\section*{Logarithmic rise of a stored zero, and the leakage that ends it}

A gain cell stores a zero as $V=0$ on a node of constant capacitance $C$. An n-channel write transistor connects the node to the write bitline, which is held at $V_{DD}$. The gate and body of this transistor are fixed at 0~V. The storage node lies below the bitline, so it is the source. The node also drives the gate of a p-channel read transistor whose source, drain and well are held at $V_{DD}$. How long does the zero stay below a limit $V_f$?

The example is a 28~nm cell at 125~$^{\circ}$C. At $V=0$ its write transistor leaks $I_0=$ 100~pA. The remaining values are assumed parameters of the model:
\begin{itemize}
\item assumed node capacitance $C=$ 1~fF;
\item assumed supply $V_{DD}=$ 0.9~V;
\item assumed limit for a readable zero $V_f=$ 0.35~V;
\item assumed net gate and junction leakage $I_L=$ 100~fA, constant and counted positive into the node.
\end{itemize}

The sign of $I_L$ is a balance. Leakage through the read transistor's gate dielectric flows from $V_{DD}$ into the node. For $V>0$, leakage through the node's junction to the body, and through the write transistor's gate dielectric, flows out of the node. The model takes the inward part to be the larger one.

\subsection*{The throttled subthreshold current}

Let $v=kT/q$, where the absolute temperature $T$ is the Celsius temperature plus 273.15~K. Here $v$ is 34.3~mV. In weak inversion the saturated current is proportional to $\exp[(V_{GS}-V_T)/(nv)]$, with a constant slope factor $n$. Raising the source to $V$ lowers $V_{GS}$ by $V$. It also reverse-biases the source against the body, which raises the threshold $V_T$ by $(n-1)V$ in the linear body-effect model. The two shifts add up to $nV$, so that $n$ cancels:
\begin{equation}
I_{\mathrm{sub}}(V)=I_0\,e^{-V/v}.
\label{eq:sub}
\end{equation}

Drain-induced barrier lowering is taken as zero. Saturation means dropping the factor $1-e^{-(V_{DD}-V)/v}$. The ratio of the dropped term to the term that is kept is $e^{-(V_{DD}-V)/v}$. It grows with $V$ and reaches 1.09 × 10⁻⁷ at $V_f$.

\subsection*{Wrong attempt: gate and junction leakage left out}

\textbf{The following solution is wrong.} It argues that $I_0$ is 1000 times $I_L$, so $I_L$ may be dropped. The charge balance then reads
\begin{equation}
C\,\frac{dV}{dt}=I_0\,e^{-V/v}
\qquad\textbf{(wrong for this cell)}.
\label{eq:wrong}
\end{equation}
Separating the variables and integrating from $V=0$ at $t=0$ gives
\begin{equation}
V_{\mathrm{w}}(t)=v\ln\!\left(1+\frac{I_0t}{Cv}\right),
\qquad
t_{\mathrm{w}}=\frac{Cv}{I_0}\left(e^{V_f/v}-1\right).
\label{eq:log}
\end{equation}
The attempt concludes that the zero survives for $t_{\mathrm{w}}=$ 9.24~ms. \textbf{This answer is wrong.}

\subsection*{The symptom}

Put the answer back into a charge count. According to the attempt, the node has gained the charge $CV_f$ by the time $t_{\mathrm{w}}$. Over the same time the omitted leakage delivers $I_Lt_{\mathrm{w}}$, which is 2.64 times $CV_f$. A contribution larger than the whole cannot be dropped.

The currents at the limit show the same contradiction. At $V_f$, equation~(\ref{eq:sub}) leaves 3.71~fA of subthreshold current, while $I_L$ is still 100~fA. The neglected current exceeds the one that was kept.

\subsection*{The faulty line}

The fault is in equation~(\ref{eq:wrong}). The integration that follows it is correct. Dropping $I_L$ requires
\begin{equation}
I_L\ll I_0\,e^{-V/v}
\end{equation}
over the whole rise, whereas the attempt compared the currents at $V=0$. The rising source throttles the subthreshold current but leaves $I_L$ unchanged. The two are equal at
\begin{equation}
V_x=v\ln\frac{I_0}{I_L},
\label{eq:cross}
\end{equation}
which is 0.237~V here and lies below $V_f$. Between $V_x$ and $V_f$ the omitted current is the larger one.

\subsection*{Mended derivation}

Keep both currents:
\begin{equation}
C\,\frac{dV}{dt}=I_0\,e^{-V/v}+I_L .
\label{eq:balance}
\end{equation}
Set $u=e^{V/v}$. Then $du/dt=(u/v)\,dV/dt$, and the equation becomes linear:
\begin{equation}
\frac{du}{dt}=\frac{I_0+I_Lu}{Cv},\qquad u(0)=1 .
\end{equation}
Its solution is
\begin{equation}
u(t)=\left(1+\frac{I_0}{I_L}\right)e^{I_Lt/(Cv)}-\frac{I_0}{I_L}.
\end{equation}
Taking the logarithm and factoring out the exponential gives
\begin{equation}
V(t)=\frac{I_Lt}{C}
+v\ln\!\left[1+\frac{I_0}{I_L}\left(1-e^{-I_Lt/(Cv)}\right)\right].
\label{eq:right}
\end{equation}

The two terms have distinct roles. For $I_L>0$ the logarithm stays below $v\ln(1+I_0/I_L)$, because self-reverse bias throttles the write transistor. The first term keeps growing linearly. In the limit $I_L\to0$ at fixed $t$, the first term vanishes and the bracket tends to $1+I_0t/(Cv)$, which restores the logarithmic law of equation~(\ref{eq:log}).

For the retention time, set $u=e^{V_f/v}$ and solve for $t$:
\begin{equation}
t_{\mathrm{r}}=\frac{Cv}{I_L}
\ln\!\left[1+\frac{I_L}{I_0+I_L}\left(e^{V_f/v}-1\right)\right].
\label{eq:time}
\end{equation}
For the model cell this gives $t_{\mathrm{r}}=$ 1.14~ms.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended \\
\hline
Time to reach $V_f$ (ms) & 9.24 & 1.14 \\
Node voltage at $t_{\mathrm{r}}$ (V) & 0.278 & 0.35 \\
Current into the node at $V_f$ (fA) & 3.71 & 104 \\
\hline
\end{tabular}
\end{center}

The attempt overstates the retention time by a factor of 8.09. At the moment when the zero reaches its limit, the logarithmic law places the node 71.7~mV too low. A refresh interval chosen between $t_{\mathrm{r}}$ and $t_{\mathrm{w}}$ would pass the wrong calculation and lose the zero. These figures belong to the model with its assumed $C$, $V_f$ and $I_L$.

\subsection*{If the net leakage flows out of the node}

Suppose instead that the outward paths win, with a constant net current $J$ out of the node and $0<J<I_0$. Replacing $I_L$ by $-J$ in the solution for $u$ gives
\begin{equation}
V(t)=v\ln\!\left[\frac{I_0}{J}
-\left(\frac{I_0}{J}-1\right)e^{-Jt/(Cv)}\right].
\label{eq:plateau}
\end{equation}
The node now rises towards the plateau $v\ln(I_0/J)$, where the two currents cancel. For $J$ equal in size to the $I_L$ above, the plateau is 0.237~V. It lies below $V_f$, so in this model the zero never reaches its limit, although the logarithmic law still predicts failure at $t_{\mathrm{w}}$. The sign of the net leakage therefore decides whether the omission makes the retention estimate too long or too short.

The logarithmic law is compared here with the solutions for a net leakage of 100 fA into the node and out of it, all at $C=$ 1 fF, $I_0=$ 100 pA and 125 $^{\circ}$C. The three curves start out together. Later the inward leakage carries the node through $V_f$ at 1.14 ms, while the logarithmic law is still below the limit and the outward leakage holds the node near its plateau.

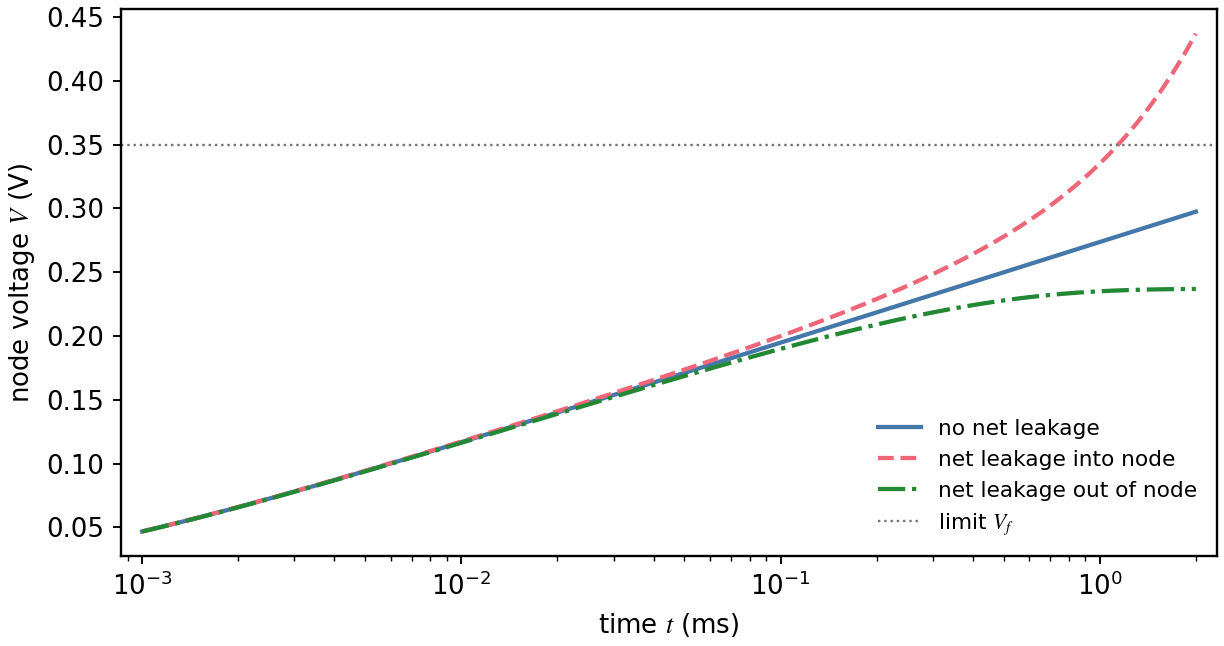

